MARGIN COMMENTS: VARIANCE OF THE GRAND MEAN AND THE DESIGN EFFECT

1. Beside the model: what is random, and what is shared

Let y_ijk be the signed overlay error along x, in nm, read at field k of wafer j in lot i. The indexes run over i = 1…a, j = 1…b and k = 1…n. The sampling is balanced: every lot gives b wafers and every wafer gives n fields. The premise is

y_ijk = μ + L_i + W_ij + E_ijk.   (1)

Here μ is the constant process mean. L_i is a shift shared by all readings of lot i, and W_ij is a further shift shared by all readings of one wafer. E_ijk belongs to a single reading and holds its field deviation and its measurement noise together. All these effects have mean zero, with variances σ_L², σ_W² and σ_E². Any two different effects are uncorrelated. The derivation uses means, variances and covariances, so it needs no normal distribution.

2. Beside the grand mean: where the three divisors come from

The grand mean is ȳ = (1/(abn)) Σ_i Σ_j Σ_k y_ijk. In this triple sum L_i does not depend on j or k, so each L_i is counted bn times. Each W_ij is counted n times, and each E_ijk once. Since bn/(abn) = 1/a and n/(abn) = 1/(ab),

ȳ − μ = (1/a) Σ_i L_i + (1/(ab)) Σ_i Σ_j W_ij + (1/(abn)) Σ_i Σ_j Σ_k E_ijk.   (2)

Each effect is thus averaged over the number of its own draws: a lots, ab wafers, abn readings.

3. Beside the variance: why no cross terms survive

For uncorrelated X_q and constants c_q, Var(Σ c_q X_q) = Σ c_q² Var(X_q), because every covariance between different terms is zero. The right side of (2) is such a sum. Its parts contribute

lots: a · (1/a)² · σ_L² = σ_L²/a,
wafers: ab · (1/(ab))² · σ_W² = σ_W²/(ab),
readings: abn · (1/(abn))² · σ_E² = σ_E²/(abn).

Hence

Var(ȳ) = σ_L²/a + σ_W²/(ab) + σ_E²/(abn).   (3)

The number n stands in the last term alone. More fields per wafer therefore leave the lot and wafer terms unchanged.

4. Beside "wafers and sites only": two situations, one formula

The lot term drops out in each of the following two cases. In the first, σ_L² = 0 and the target is μ. In the second, one lot is sampled and the target is that lot's own level, θ = μ + L_1. Here L_1 cancels from ȳ − θ.

Let m be the total number of wafers and number them j = 1…m. In both cases the deviation of a reading from the target is d_jk = W_j + E_jk. The counting of comment 2 gives the variance V of the mean deviation:

V = σ_W²/m + σ_E²/(mn).   (4)

5. Beside ρ: why a ratio of variances is a correlation

Assume σ² = σ_W² + σ_E² > 0. This σ² is the variance of one deviation d_jk. For two different fields k and k′ on the same wafer,

Cov(d_jk, d_jk′) = Cov(W_j + E_jk, W_j + E_jk′) = Var(W_j) = σ_W²,

since the other three covariances vanish. Division by the common variance σ² gives the correlation of two readings on one wafer:

ρ = σ_W²/(σ_W² + σ_E²), with 0 ≤ ρ ≤ 1.   (5)

Two readings on different wafers share no effect in d, so their covariance is zero.

6. Beside "independent-sample value": which variance is divided

The reference is a set of mn uncorrelated readings, each with the full variance σ². One reading on each of mn wafers would be such a set. Its mean has the variance

V₀ = σ²/(mn) = (σ_W² + σ_E²)/(mn).   (6)

The numerator contains σ_W² as well, because a reading on a fresh wafer carries a fresh wafer shift. Dividing (4) by (6) gives the design effect D:

D = V/V₀ = (nσ_W² + σ_E²)/σ² = nρ + (1 − ρ) = 1 + (n − 1)ρ.   (7)

The third step uses σ_W²/σ² = ρ and σ_E²/σ² = 1 − ρ. Therefore

V = [(σ_W² + σ_E²)/(mn)] · [1 + (n − 1)ρ].   (8)

7. Beside the factor n − 1: count the partners

The same result follows from the double sum of covariances over all ordered pairs of readings, divided by (mn)². There are mn pairs of a reading with itself, each worth σ². Every reading has n − 1 partners on its own wafer, which makes mn(n − 1) pairs worth ρσ² each. All other pairs are worth zero. So

V = [mnσ² + mn(n − 1)ρσ²]/(mn)² = (σ²/(mn)) [1 + (n − 1)ρ].

The term (n − 1)ρ is the summed correlation of one reading with its partners. For n = 1 there are no partners and D = 1. For ρ = 1 every field repeats its wafer's value and D = n.

8. Beside the effective sample size: a ceiling set by the wafers

Define N_eff as the number of uncorrelated readings whose mean has variance V. From σ²/N_eff = V,

N_eff = mn/[1 + (n − 1)ρ] = m/[ρ + (1 − ρ)/n].   (9)

For 0 < ρ < 1 this rises with n and tends to m/ρ as n → ∞. In the same limit V tends to σ_W²/m.

9. Beside the estimated standard error: the pooled formula misses D

Let N = mn, with m ≥ 2, and let S² be the sample variance of all N readings, with divisor N − 1. The target cancels from differences to the mean, so the sum of squares is Σ d_jk² − N d̄², where d̄ is the mean deviation. Its expectation is Nσ² − NV = σ²(N − D), because NV = Dσ². Thus

E[S²/N] = (σ²/N) · (N − D)/(N − 1).   (10)

Since D ≥ 1, this is at most V₀, which in turn is at most V. The pooled estimate S²/N is therefore too small on average whenever ρ > 0 and n > 1.

The wafer means repair this. They are uncorrelated about the target, and each has variance σ_W² + σ_E²/n = mV. Their sample variance S_w², with divisor m − 1, has expectation mV. Hence S_w²/m is an unbiased estimate of V.

10. Beside "nested": what changes if all wafers share a field pattern

Premise (1) makes field deviations uncorrelated between wafers. Suppose instead that the same n field positions are read on every wafer, and that position k adds an effect F_k common to all wafers. Let the F_k have mean zero and variance σ_F², and be uncorrelated with each other and with all W_j and E_jk. Then d_jk = W_j + F_k + E_jk. Each F_k is counted m times in the sum of mn readings, so its weight in the mean is 1/n, and

V_F = σ_W²/m + σ_F²/n + σ_E²/(mn).   (11)

More wafers do not reduce the middle term. Formula (8) thus requires σ_F² = 0, or a known pattern subtracted beforehand.

11. Beside the result: one overlay plan in numbers

A model lot is sampled on 12 wafers with 40 fields each, which gives 480 readings. The assumed standard deviations are σ_W = 1.2 nm between wafers and σ_E = 2.0 nm between readings on a wafer. The premises of comment 1 hold, and the target is the lot level θ.

Correlation, from (5): ρ = 0.265.
Design effect, from (7): D = 11.3.
Standard error if the readings were uncorrelated, from (6): √V₀ = 0.106 nm.
Standard error of the nested plan, from (4): √V = 0.358 nm.
Effective sample size, from (9): N_eff = 42.4.

The ratio of the two standard errors is √D = 3.37.

Doubling the fields on the same wafers gives √V = 0.352 nm. Spreading the original number of readings over 24 wafers with 20 fields each gives 0.261 nm. In this model the second change lowers the standard error more, and it needs no additional readings.

The number n of fields per wafer is varied in the plot of the standard error, with σ_W = 1.2 nm and σ_E = 2.0 nm held fixed. For m = 12 wafers, √V levels off towards σ_W/√m = 0.346 nm, while √V₀, the value for uncorrelated readings, keeps falling. With 24 wafers, √V is already below that limit at n = 3.

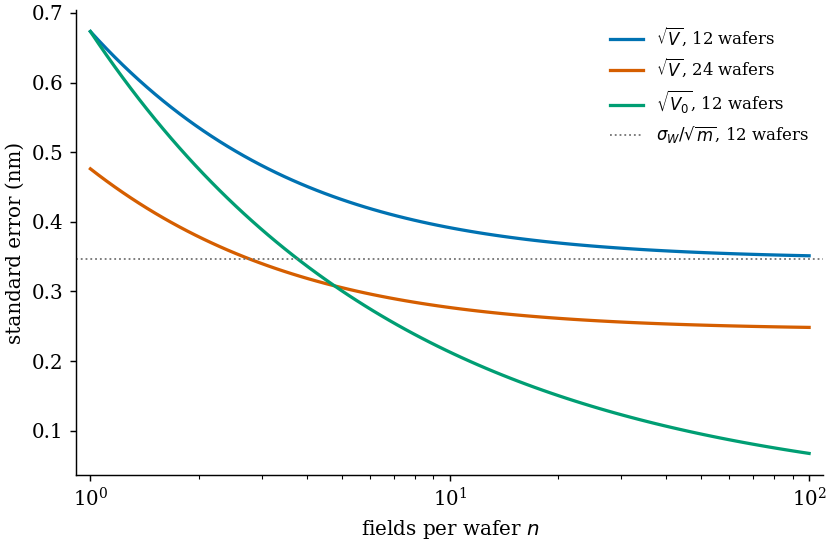

If the original plan is to estimate the process mean μ instead of θ, the lot shift no longer cancels. With an assumed σ_L = 0.8 nm and a = 1, formula (3) gives a standard error of √(σ_L² + V) = 0.877 nm.